Dear colleague,

Three values of the nonlocal correlation energy of a uniformly scaled density determine, within a model set out below, how much of that energy is kinetic and how its coupling-constant curve bends. I will make this inference for the atomisation of H₂ and N₂, check it against a fourth value, and carry the errors through to the fraction of Fock exchange in a hybrid functional.

The data

Formulas are in Hartree atomic units and numerical energies in meV. For any energy X, ΔX is its value for the two separated atoms minus its value for the molecule, so a positive ΔX favours binding. The scaled density is n_γ(r) = γ³n(γr). It holds the same number of electrons, and the whole density, bond length included, is scaled without being relaxed.

The correlation energy of a van der Waals density functional (vdW-DF) is the sum of a local-density (LDA) term and a nonlocal term E_nl. Your readings are values of

F(λ) = ΔE_nl[n_(1/λ)].

All the data are made for this exercise, so what follows from them describes the exercise and makes no claim about the real molecules.

Reading, in meV: H₂; N₂
y₀ = F(1/4): −205.0; 222.5
y₁ = F(1/2): −181.3; 256.6
y₂ = F(1): −146.4; 310.8
y₃ = F(2): −105.7; 386.4

Each reading has an independent error of standard deviation σ = 0.3 meV. For the local term you have its contribution L to the atomisation energy and the slope S_L of that contribution with respect to λ at λ = 1, under the same scaling. For H₂, L = 1384 meV and S_L = −452 meV; for N₂, L = 2396 meV and S_L = −607 meV. Each of these has an independent error σ_L = 2 meV.

Why scaling the density changes the coupling

Let T be the kinetic energy operator and V the electron repulsion. Let Ψ_λ minimise ⟨T + λV⟩ among antisymmetric wavefunctions of given spin densities; I assume that it is unique up to a phase and smooth in λ. At λ = 0 the expectation values of T and V are the Kohn–Sham kinetic energy T_s and the sum U + E_x of the Hartree and exchange energies. The correlation energy at coupling λ is

E_c(λ) = ⟨T + λV⟩_λ − T_s − λ(U + E_x),

and E_c without an argument means E_c(1).

Scaling a wavefunction so that n becomes n_γ multiplies ⟨T⟩ by γ² and ⟨V⟩ by γ. With γ = 1/λ, the value of ⟨T + V⟩ in the scaled state is therefore λ⁻² times the value of ⟨T + λV⟩ in the original state. The two minimisations are the same problem, and E_c(λ) = λ²E_c[n_(1/λ)]. By the Hellmann–Feynman theorem, the correlation part of the repulsion, W_c(λ) = ⟨V⟩_λ − U − E_x, is the derivative of this energy:

W_c(λ) = d/dλ (λ²E_c[n_(1/λ)]). (1)

Its integral from 0 to 1 is E_c. The kinetic correlation energy is the remainder T_c = E_c − W_c(1). Since d/dλ = −d/dγ at λ = γ = 1,

T_c = (dE_c[n_γ]/dγ at γ = 1) − E_c. (2)

Both relations are linear in E_c, so I define the shares of the local and nonlocal terms by applying them to each term separately. Writing W for the nonlocal share of ΔW_c and S = F′(1) for the slope of your curve, I obtain

W(λ) = d/dλ (λ²F), ΔT_nl = −F(1) − S. (3)

What scaling does to the nonlocal term

The nonlocal energy has the form

E_nl = (1/2) ∫∫ n(r) φ(d, d′) n(r′) d³r d³r′, (4)

where φ is a fixed function, d = q₀(r)R, d′ = q₀(r′)R and R = |r − r′|. The local wave number, taken without a cutoff, is

q₀ = q_x − (4π/3)ε_c(r_s), q_x = k_F(1 − Zs²/9).

Here k_F = (3π²n)^(1/3), s = |∇n|/(2k_F n), r_s = (3/(4πn))^(1/3), Z is a constant of the functional, and ε_c is the LDA correlation energy per electron. For the spin-polarised atoms I scale both spin densities together, which leaves the polarisation unchanged at corresponding points. I let ε_c depend on that polarisation and take a spin form of q_x that scales like k_F.

Now compare the point r of the original density with the point r/γ of the scaled one. The element n d³r and the gradient s are unchanged, k_F is multiplied by γ, and both r_s and R are divided by γ. For γ = 1/λ, the scaled energy is thus the integral (4) over the original density with

d = R[q_x − (4π/3)λε_c(λr_s)], (5)

and likewise for d′.

If q₀ held exchange alone, λ would drop out of (5) and F would be constant. Equation (3) would then give the straight line W = 2λΔE_nl and the kinetic share ΔT_nl = −ΔE_nl. All curvature of W therefore comes from the LDA correlation inside q₀. Your readings exclude a constant F: y₃ − y₁ is 75.6 meV for H₂ and 129.8 meV for N₂, with an error of √2 σ = 0.4 meV.

A model with three unknowns

I make two assumptions. First, F is linear in the correlation term of (5), so it equals its exchange-alone value F₀ plus a weighted integral of that term, with weights independent of λ. Second, ε_c = −A/(B + r_s), with A and B positive, and one effective value of u = r_s/B describes the λ dependence throughout a molecule and its atoms. The correlation term at coupling λ is then its value at λ = 1 times (1 + u)λ/(1 + uλ), and

F(λ) = F₀ + C(1 + u)λ/(1 + uλ). (6)

The unknowns are F₀, the positive number u, and C, the part of ΔE_nl that is due to correlation in q₀. Differentiation gives S = C/(1 + u), and (3) gives

W(λ) = 2λF₀ + C(1 + u)λ²(3 + 2uλ)/(1 + uλ)²,
W″(λ) = 6C(1 + u)/(1 + uλ)⁴. (7)

The curvature has the sign of C at every coupling. Two integrations by parts, with W(0) = 0, show that

∫₀¹ λ(1 − λ)W″ dλ = W(1) − 2F(1) = S,

so the slope of your readings is a weighted integral of the curvature of W.

The inversion

Form the differences D₁ = y₂ − y₁ and D₂ = y₃ − y₂, which remove F₀. Equation (6) gives D₁ = C/(2 + u) and D₂ = C/(1 + 2u). Their ratio D₂/D₁ = (2 + u)/(1 + 2u) falls monotonically from 2 to 1/2 as u runs from zero to infinity. A solution with positive u exists, and is unique, when the measured ratio lies between these limits. You have 1.17 for H₂ and 1.39 for N₂, so both sets qualify. The solution is

u = (2D₁ − D₂)/(2D₂ − D₁),
C = 3D₁D₂/(2D₂ − D₁),
F₀ = y₂ − C. (8)

Because 1 + u = (D₁ + D₂)/(2D₂ − D₁), the denominator of (8) cancels from the slope:

S = 3D₁D₂/(D₁ + D₂), ΔT_nl = −y₂ − S. (9)

How the errors carry through

I work to first order in the errors δyᵢ. The derivatives of (6) with respect to F₀, C and u are 1, (1 + u)λ/(1 + uλ) and Cλ(1 − λ)/(1 + uλ)². Hence (1 + uλ)²δF is a polynomial of at most second degree in λ, fixed by its values at λ₁ = 1/2, λ₂ = 1 and λ₃ = 2. Lagrange interpolation gives

δF(λ) = Σᵢ ℓᵢ(λ)δyᵢ, ℓᵢ(λ) = Pᵢ(λ)(1 + uλᵢ)²/(1 + uλ)², (10)

with P₁ = (4/3)(λ − 1)(λ − 2), P₂ = −2(λ − 1/2)(λ − 2) and P₃ = (2/3)(λ − 1/2)(λ − 1).

Setting λ = 0 gives the error of the exchange-alone value,

δF₀ = (2/3)(2 + u)²δy₁ − 2(1 + u)²δy₂ + (1/3)(1 + 2u)²δy₃, (11)

and δC = δy₂ − δF₀. Differentiating (10) at λ = 1 gives

δS = −p₁δy₁ + (p₁ − p₃)δy₂ + p₃δy₃,
δΔT_nl = p₁δy₁ − 2δy₂/(1 + u) − p₃δy₃, (12)

where p₁ = (2 + u)²/[3(1 + u)²], p₃ = (1 + 2u)²/[3(1 + u)²] and p₁ − p₃ = (1 − u)/(1 + u). Differentiating the first line of (8) gives

δu = 3[−D₂δy₁ + (D₁ + D₂)δy₂ − D₁δy₃]/(2D₂ − D₁)². (13)

For independent errors, each standard deviation is σ times the square root of the sum of the squared coefficients. The results are:

Quantity: H₂; N₂
u: 0.626 ± 0.039; 0.338 ± 0.015
F₀ in meV: -238.0 ± 2.2; 184.1 ± 1.6
C in meV: 91.6 ± 2.4; 126.7 ± 1.8
S in meV: 56.4 ± 0.3; 94.7 ± 0.4
ΔT_nl in meV: 90.0 ± 0.5; -405.5 ± 0.6

Both values of C are positive, so both nonlocal curves are convex. The straight-line rule ΔT_nl = −ΔE_nl, applied to y₂, would give 146.4 meV for H₂ and -310.8 meV for N₂, too high in each case by S.

The kinetic share is better determined than F₀ for every positive u. In (12), p₁ and p₃ lie between 1/3 and 4/3, and 2/(1 + u) is below 2, so the standard deviation of ΔT_nl is less than 3σ. In (11), the coefficients exceed 8/3, 2 and 1/3 in magnitude, so that of F₀ is more than 3σ. An offset common to all readings cancels from D₁ and D₂. It leaves u, C and S unchanged, moves F₀ by the offset, and moves ΔT_nl by its negative.

The fourth reading

The inversion has not used y₀, for which (6) predicts F₀ + C(1 + u)/(4 + u). By (10), reading minus prediction has the variance σ²[1 + Σᵢ ℓᵢ(1/4)²]. This residual is 0.8 ± 0.9 meV for H₂ and -0.7 ± 0.8 meV for N₂, within one standard deviation of zero in both cases.

How far does F depart from the constant F₀ that exchange alone in q₀ would give? The figure shows F(λ) − F₀ from (6), with u = 0.626 for H₂ and u = 0.338 for N₂, together with your readings less F₀; at λ = 1 each curve has the slope S and the height C, which is 91.6 meV for H₂ and 126.7 meV for N₂. The curves pass through the readings at λ = 1/2, 1 and 2 by construction, so only their agreement with those at λ = 1/4 tests the model.

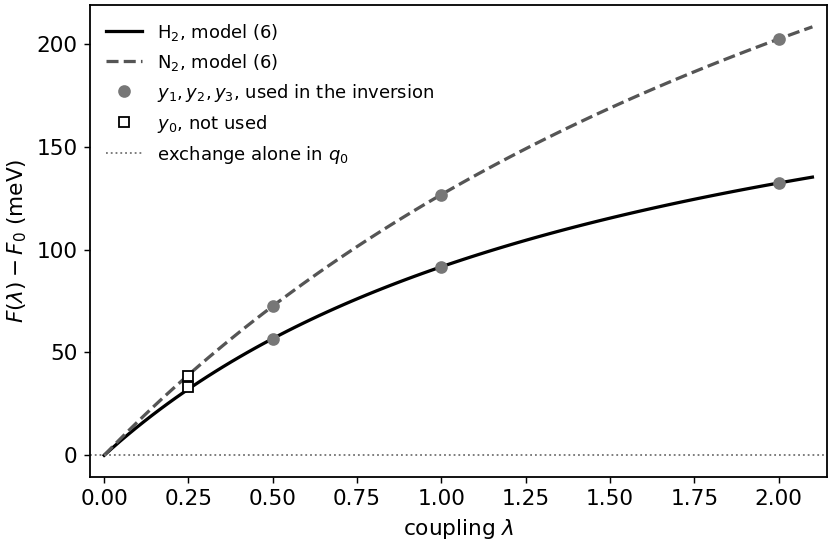

The same check discriminates against another three-parameter curve. A parabola through y₁, y₂ and y₃ predicts (7/4)y₁ − (7/8)y₂ + (1/8)y₃ and leaves residuals of -2.6 meV and -2.9 meV. Their standard deviation is 0.66 meV, so the parabola misses each reading by more than three standard deviations.

From curvature to the hybrid fraction

The mixing depends on the whole correlation curve, so the local term now enters. Put E = L + y₂ and G = S_L + S. By (1), ΔW_c starts at 0, ends at 2E + G and has the area E.

I adopt the following two-leg rule as the definition of the mixing. Replace the curve by two straight segments that meet at λ = b, at the height E, and choose b to preserve the area:

bE/2 + (1 − b)(3E + G)/2 = E, so b = (E + G)/(2E + G).

The joint lies between 0 and 1 when E and E + G are positive, as they are for both data sets. Adding the exchange contribution ΔE_x of the functional to all heights gives the exchange-correlation curve. Now move its starting point from ΔE_x to the Fock value, holding the joint and the end point fixed. The area changes by that of a triangle, b/2 times the difference of the two exchange energies. A hybrid with Fock fraction a changes the energy by a times the same difference, so

a = b/2 = 1/4 + G/[4(2E + G)]. (14)

A straight curve has G = 0 and a = 1/4. Differentiating (14) gives

δa = (E δG − G δE)/[2(2E + G)²].

The reading y₂ enters both E and G, and by (12) their covariance is (p₁ − p₃)σ². With σ_S the standard deviation of S, the variance of a is

σ_a² = [E²(σ_S² + σ_L²) + G²(σ² + σ_L²) − 2EG(p₁ − p₃)σ²]/[4(2E + G)⁴]. (15)

Under the model (6) and the two-leg rule, your data give a = 0.2024 ± 0.0003 for H₂ and a = 0.2239 ± 0.0001 for N₂. Setting S = 0 at the same E, which straightens the nonlocal curve, would give 0.1941 and 0.2184. The LDA correlation inside q₀ thus raises a, through the curvature it supplies, by 0.0083 and 0.0054. Both fractions remain below 1/4 because the local slope S_L is negative and larger in magnitude than S.

The terms in σ_L make up more than nine tenths of the variance (15) for both molecules. To narrow the error of a, you should therefore refine L and S_L first; to narrow those of F₀, C and u, refine the three nonlocal readings.

With best regards